# Can a large ruthenium area turn the copper into the cathode?

**Question**

> I am modelling a wafer in a periodate slurry at the moment when copper lines and a ruthenium liner are both exposed. The copper area is 70 cm² and the ruthenium area is 630 cm². The two films are shorted together, and I neglect ohmic drop.
>
> I describe each isolated film by a corrosion potential $E_k$ and a corrosion current density $j_k$. My values are assumed, not measured:
>
> | Film | $E_k$ (mV) | $j_k$ (A/m²) |
> |---|---:|---:|
> | copper | 200 | 0.2 |
> | ruthenium | 300 | 0.05 |
>
> Both potentials refer to the same reference electrode. Copper has the lower corrosion potential, but ruthenium has far more area. Which film is the net anode, and can the area ratio reverse the answer?

**Answer**

Copper is the net anode in your model, and no area ratio reverses that. The areas set the common potential and the size of the current. The order of the two isolated corrosion potentials sets the direction.

## Conventions and premises

Oxidation current is positive. Film $k$ has area $A_k>0$ and net current density $i_k(E)$, which is metal oxidation minus periodate reduction on that film. I use these premises:

1. Each $i_k$ is continuous and strictly increasing in $E$, and it vanishes at the isolated corrosion potential $E_k$.
2. Coupling the films, or changing their areas, leaves the curves $i_k(E)$ unchanged.
3. There is no ohmic drop in the metal or the slurry, so all films share one potential $E$.
4. The state is steady and no external current flows.

For numbers I give both films the model curve

$$
i_k(E)=j_k\left[e^{(E-E_k)/a}-e^{-(E-E_k)/b}\right],
$$

with assumed constants $a=$ 30 mV and $b=$ 50 mV. The first term is metal oxidation and the second is periodate reduction. The derivative is a sum of two positive exponentials, so premise 1 holds. All numbers below belong to this model; they are not measured properties of ruthenium or copper.

## An attempt that goes wrong

**This attempt is wrong, and so is its conclusion.**

> An isolated film releases electrons by oxidation at the rate $A_kj_k$. For copper this is 1.40 mA, and for ruthenium it is 3.15 mA. When the films are shorted, the stronger source pushes its surplus into the weaker one. The net current of copper is therefore
>
> $$
> I_{\rm Cu}=A_{\rm Cu}j_{\rm Cu}-A_{\rm Ru}j_{\rm Ru}. \qquad\text{(faulty)}
> $$
>
> This gives −1.75 mA. Copper is the net cathode and ruthenium the net anode. The direction reverses at $A_{\rm Ru}/A_{\rm Cu}=j_{\rm Cu}/j_{\rm Ru}$, which is 4.

## The symptom

Put the claimed currents back into the films' own curves.

- For copper to carry −1.75 mA, its potential must be 174 mV. This is below $E_{\rm Cu}$, as a net cathodic current requires.
- For ruthenium to carry the opposite current, its potential must be 310 mV. This is above $E_{\rm Ru}$, as a net anodic current requires.

The films are shorted, yet the claimed currents place them 135 mV apart. That contradicts premise 3.

The contradiction does not depend on the numbers. Copper as net cathode requires $E<E_{\rm Cu}$, and ruthenium as net anode requires $E>E_{\rm Ru}$. Since $E_{\rm Cu}<E_{\rm Ru}$, no common potential satisfies both.

## The faulty line

The fault is the line marked "faulty". It treats $A_kj_k$ as current available for export. At the isolated corrosion potential, however, periodate reduction on the same film consumes every electron that oxidation releases:

$$
A_k i_k(E_k)=A_k(j_k-j_k)=0.
$$

Enlarging the film multiplies both partial currents by the same factor, so their difference stays zero.

A simple check exposes the error. Cut one copper film into two unequal pieces and short them. The faulty line predicts a current between them, proportional to the difference in area. But both pieces have zero net current at $E_{\rm Cu}$, so the charge balance is met there with no current between them.

## The mended derivation

**Existence and uniqueness.** For any number of shorted films, premise 4 requires

$$
S(E)=\sum_k A_k i_k(E)=0.
$$

Let $E_{\min}$ and $E_{\max}$ be the lowest and highest isolated corrosion potentials. At $E_{\min}$ no film has a positive net current, so $S(E_{\min})\le 0$. At $E_{\max}$ no film has a negative one, so $S(E_{\max})\ge 0$. Since $S$ is continuous, it has a zero in

$$
E_{\min}\le E\le E_{\max}.
$$

Since $S$ is a sum of strictly increasing functions with positive weights, it is strictly increasing and has no second zero.

If the $E_k$ are not all equal, both inequalities for $S$ are strict, and $E$ lies strictly between the bounds. If they are all equal, $E$ is their common value and every net current vanishes.

**Direction in a two-film couple.** Here $E_{\rm Cu}<E<E_{\rm Ru}$. Because both curves increase strictly,

$$
i_{\rm Cu}(E)>0,\qquad i_{\rm Ru}(E)<0.
$$

Copper is the net anode. The areas entered this argument only through being positive. In the metal, electrons flow from copper to ruthenium.

**What the area ratio does.** Write $r=A_{\rm Ru}/A_{\rm Cu}$. The charge balance becomes

$$
r=\frac{i_{\rm Cu}(E)}{-i_{\rm Ru}(E)}.
$$

Between the two corrosion potentials the numerator is positive and rising, while the denominator is positive and falling. The quotient therefore rises strictly, from 0 at $E_{\rm Cu}$ towards infinity at $E_{\rm Ru}$. Each positive $r$ gives one potential inside the interval. More ruthenium raises $E$, and with it the net anodic current density on copper. This is the opposite of the trend in the faulty line.

## The common potential in your model

Set $x=E-E_{\rm Cu}$, $\Delta=E_{\rm Ru}-E_{\rm Cu}$ and $\rho=r\,j_{\rm Ru}/j_{\rm Cu}$. Collecting the growing and decaying exponentials in the charge balance gives

$$
e^{x/a}\left(1+\rho e^{-\Delta/a}\right)
=e^{-x/b}\left(1+\rho e^{\Delta/b}\right),
$$

and therefore

$$
x=\frac{ab}{a+b}\,
\ln\frac{1+\rho e^{\Delta/b}}{1+\rho e^{-\Delta/a}}.
$$

For $\Delta>0$ the fraction rises from 1 at $\rho\to0$ to $e^{\Delta/a+\Delta/b}$ at $\rho\to\infty$. Hence $x$ runs from 0 to $\Delta$, as the theorem demands.

For your areas, $E=$ 252 mV. The net currents are 7.53 mA on copper and −7.53 mA on ruthenium.

The common potential climbs as the ruthenium share grows, but it stays between the two isolated corrosion potentials, so copper remains the net anode. The curve is $E=E_{\rm Cu}+x$ against the area ratio $r$, with $E_{\rm Cu}=$ 200 mV, $E_{\rm Ru}=$ 300 mV, $j_{\rm Cu}=$ 0.2 A/m², $j_{\rm Ru}=$ 0.05 A/m², $a=$ 30 mV and $b=$ 50 mV held fixed.

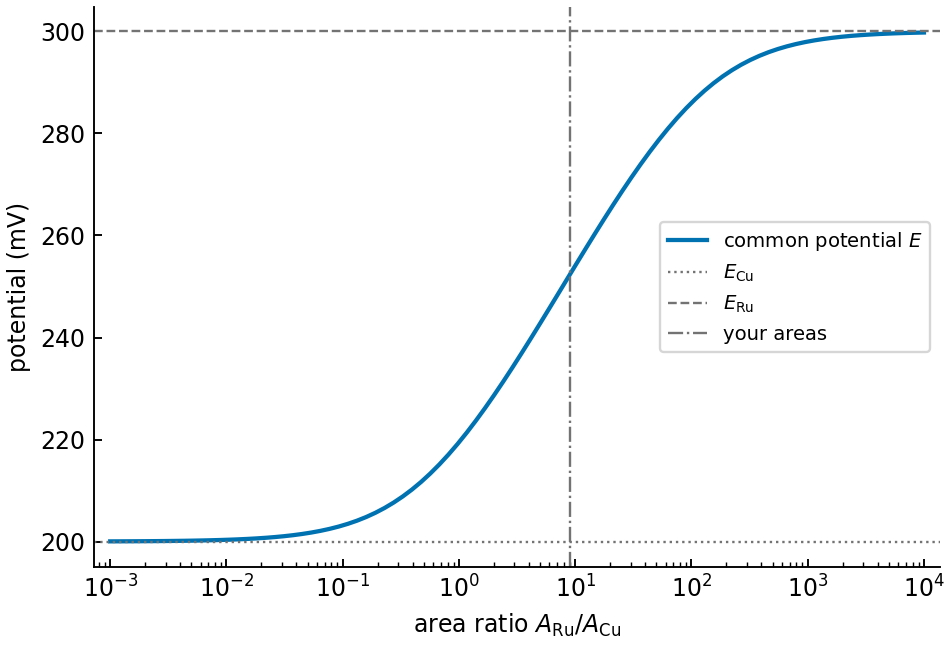

## How large is the error?

The faulty line gives −1.75 mA for copper instead of 7.53 mA. It has the wrong sign and misses the current by 9.28 mA.

The error also reaches the copper oxidation rate. Relative to isolated copper, this rate changes by the factor $e^{(E-E_{\rm Cu})/a}$:

- At the true common potential the factor is 5.73, so coupling speeds up copper oxidation.
- At the copper potential implied by the faulty current the factor is 0.424, which would mean protection.

The faulty answer thus underestimates copper oxidation by a factor of 13.5.

Changing the area ratio at fixed curves shows the two opposite trends:

| $A_{\rm Ru}/A_{\rm Cu}$ | Common potential (mV) | Net current density on copper (A/m²) | Faulty line, per copper area (A/m²) |
|---:|---:|---:|---:|
| 1/9 | 203 | 0.0381 | 0.194 |
| 1 | 219 | 0.247 | 0.150 |
| 9 | 252 | 1.08 | −0.250 |

The true current density stays positive and grows with the ruthenium area. The faulty one falls and changes sign.

## Where an area ratio can reverse a direction

With three films, the areas can decide the direction for the middle one. Add a film X that obeys the same premises and has $E_{\rm Cu}<E_X<E_{\rm Ru}$. Its own term vanishes at $E_X$, so

$$
S(E_X)=A_{\rm Cu}i_{\rm Cu}(E_X)+A_{\rm Ru}i_{\rm Ru}(E_X).
$$

Film X is a net anode when the common potential exceeds $E_X$. Because $S$ increases strictly, this happens when $S(E_X)<0$, that is, when

$$
\frac{A_{\rm Ru}}{A_{\rm Cu}}>
\frac{i_{\rm Cu}(E_X)}{-i_{\rm Ru}(E_X)}.
$$

For an assumed $E_X=$ 230 mV, the threshold ratio is 2.19. Below it film X is a net cathode, and above it a net anode. The area of X itself does not enter the threshold. Copper, with the lowest corrosion potential, remains a net anode on both sides of it, and ruthenium, with the highest, remains a net cathode.